## Lognormal lifetimes of stress voids in capped Cu lines

### Problem

A population of capped Cu lines is stored without current at 473.15 K (200 °C). Each line is modelled as a semi-infinite conductor $x\ge 0$ of cross-section $A$. It starts under a uniform tension $\sigma_0$ and has a void of zero initial volume at $x=0$. The line fails when the void volume $V$ reaches a critical value $V_c$.

The parameters of this model population are assumed:

| Quantity | Assumed value |
|---|---|
| Cross-section $A$ | 20000 nm² |
| Effective modulus of the confined line $B$ | 100 GPa |
| Median critical volume $V_m$ | 10⁶ nm³ |
| Median initial tension $\sigma_m$ | 250 MPa |
| Median stress diffusivity $\kappa_m$ | 3 × 10⁻¹⁷ m²/s |
| Standard deviation $v$ of $\ln V_c$ | 0.15 |
| Standard deviation $u$ of $\ln\sigma_0$ | 0.05 |
| Standard deviation $\delta_Q$ of the activation energy $Q$ | 0.04 eV |

$V_c$ and $\sigma_0$ are lognormal, $Q$ is normal, and the three are mutually independent. $Q$ varies from line to line but is uniform within a line. All other factors are the same for every line.

1. Derive the lifetime $t_f$ of one line and the distribution of $t_f$ over the population.
2. Find the median lifetime and the standard deviation $s$ of $\ln t_f$.
3. Find the time $t_p$ by which a fraction $p=$ 0.001 of the lines has failed, and the factor by which $t_p$ would grow if $\delta_Q$ were zero.

### Solution

**Growth of one void.** Tension is counted positive. Let $\Omega$ be the atomic volume, $D$ the effective atomic diffusivity and $k$ the Boltzmann constant. The chemical potential of an atom is $\mu=\mu_0-\Omega\sigma$, so the atomic flux is

$$J=-\frac{D}{\Omega kT}\frac{\partial\mu}{\partial x}=\frac{D}{kT}\frac{\partial\sigma}{\partial x}.$$

In the confined line, an added atomic volume per unit volume $\epsilon$ lowers the tension by $B\epsilon$. Conservation of atoms then gives

$$\frac{\partial\sigma}{\partial t}=B\Omega\frac{\partial J}{\partial x}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{kT}.$$

The void surface is taken as stress-free and held at $x=0$. With $\sigma(0,t)=0$ and $\sigma(x,0)=\sigma_0$, the solution is

$$\sigma=\sigma_0\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{\kappa t}}\right),\qquad \left.\frac{\partial\sigma}{\partial x}\right|_{0}=\frac{\sigma_0}{\sqrt{\pi\kappa t}}.$$

Atoms leave the void surface for the line, and the void grows by their volume:

$$\frac{dV}{dt}=A\Omega J(0,t)=\frac{A\kappa}{B}\frac{\sigma_0}{\sqrt{\pi\kappa t}}
\quad\Rightarrow\quad V(t)=\frac{2A\sigma_0}{B}\sqrt{\frac{\kappa t}{\pi}}.$$

Setting $V(t_f)=V_c$ yields

$$t_f=\frac{\pi}{4\kappa}\left(\frac{V_cB}{A\sigma_0}\right)^2.$$

**Distribution over the population.** With $D=D_0e^{-Q/kT}$ and fixed $D_0$, $B$, $\Omega$ and $T$, the diffusivity is $\kappa=\kappa_m e^{-(Q-Q_m)/kT}$, where $Q_m$ is the median of $Q$. Taking the natural logarithm of the lifetime gives

$$\ln t_f=\ln t_{50}+2\ln\frac{V_c}{V_m}-2\ln\frac{\sigma_0}{\sigma_m}+\frac{Q-Q_m}{kT},\qquad
t_{50}=\frac{\pi}{4\kappa_m}\left(\frac{V_mB}{A\sigma_m}\right)^2.$$

The last three terms are independent normal variables of zero mean. Their sum is normal, and their variances add. Hence $t_f$ is lognormal with median $t_{50}$ and log-variance

$$s^2=4(v^2+u^2)+\left(\frac{\delta_Q}{kT}\right)^2.$$

**Median lifetime.** The length in the bracket is

$$\ell=\frac{V_mB}{A\sigma_m},$$

which equals (10⁶ nm³ × 100 GPa)/(20000 nm² × 250 MPa) = 2.00 × 10⁻⁵ m. Therefore

$t_{50}=\pi\ell^2/(4\kappa_m)=$ 1.05 × 10⁷ s = 2910 h.

**Logarithmic spread.** The thermal energy is $kT=$ 0.04077 eV, so $\delta_Q/kT=$ 0.981. The contributions to $s^2$ are:

- critical volume: $4v^2=$ 0.0900
- initial tension: $4u^2=$ 0.0100
- activation energy: $(\delta_Q/kT)^2=$ 0.962

Their sum is $s^2=$ 1.06, which gives $s=$ 1.03. The activation energy supplies 90.6 % of the log-variance.

**Early failures.** The failed fraction at time $t$ is

$$P(t_f<t)=\Phi\!\left(\frac{\ln(t/t_{50})}{s}\right),\qquad \Phi(z)=\frac12\left[1+\mathrm{erf}\!\left(\frac{z}{\sqrt2}\right)\right].$$

Solving $\Phi(z_p)=p$ gives $z_p=$ −3.09, and

$t_p=t_{50}\,e^{z_ps}=$ 4.33 × 10⁵ s = 120 h.

For $\delta_Q=0$ the median is unchanged, while the log-spread falls to $s_0=2\sqrt{v^2+u^2}=$ 0.316. The early-failure time becomes $t_{50}e^{z_ps_0}=$ 1090 h, longer by the factor

$$e^{-z_p(s-s_0)},$$

which equals 9.10.

The gap between the two curves of $t_p$ widens toward small failed fractions $p$, so the spread in activation energy matters most for the earliest failures. One curve has $\delta_Q=$ 0.04 eV and the other $\delta_Q=0$, both at 473.15 K with the medians, $v$ and $u$ of the table. The vertical line marks $p=$ 0.001, where the ratio of the two times is the factor just found.

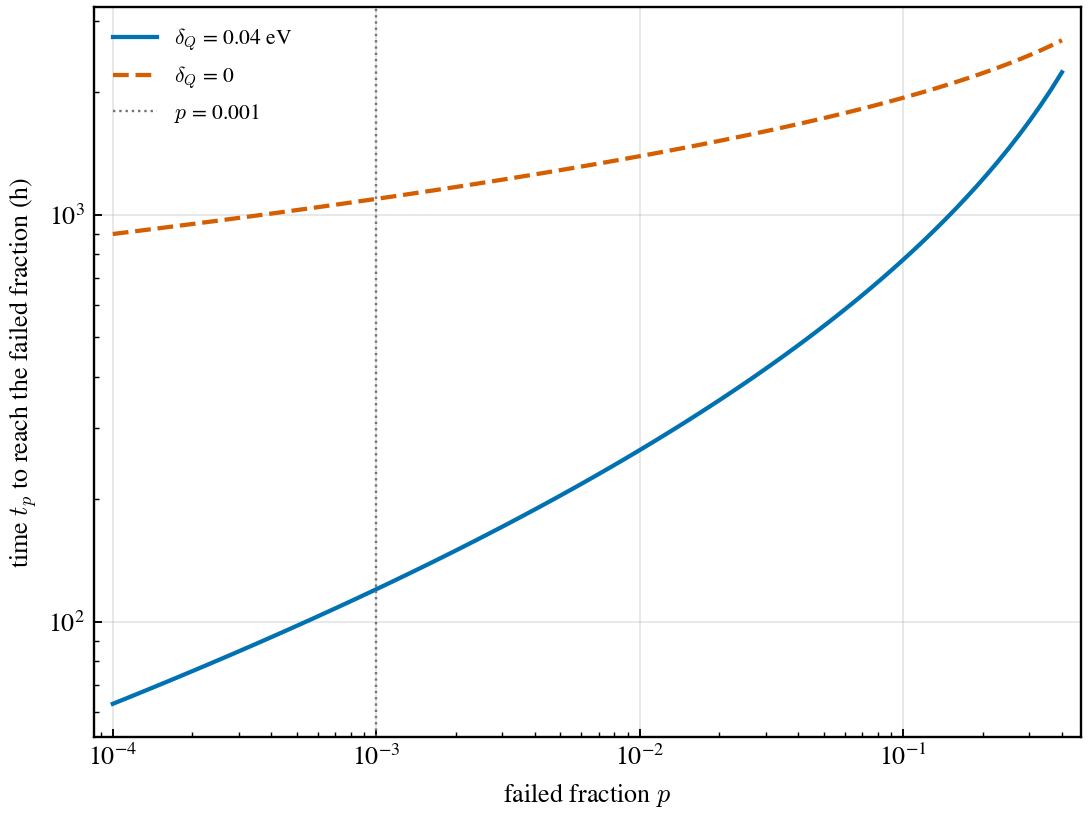

**Answer.** In this model population the lifetimes are lognormal with median 2910 h and log-standard deviation 1.03. A fraction 0.001 of the lines has failed after 120 h.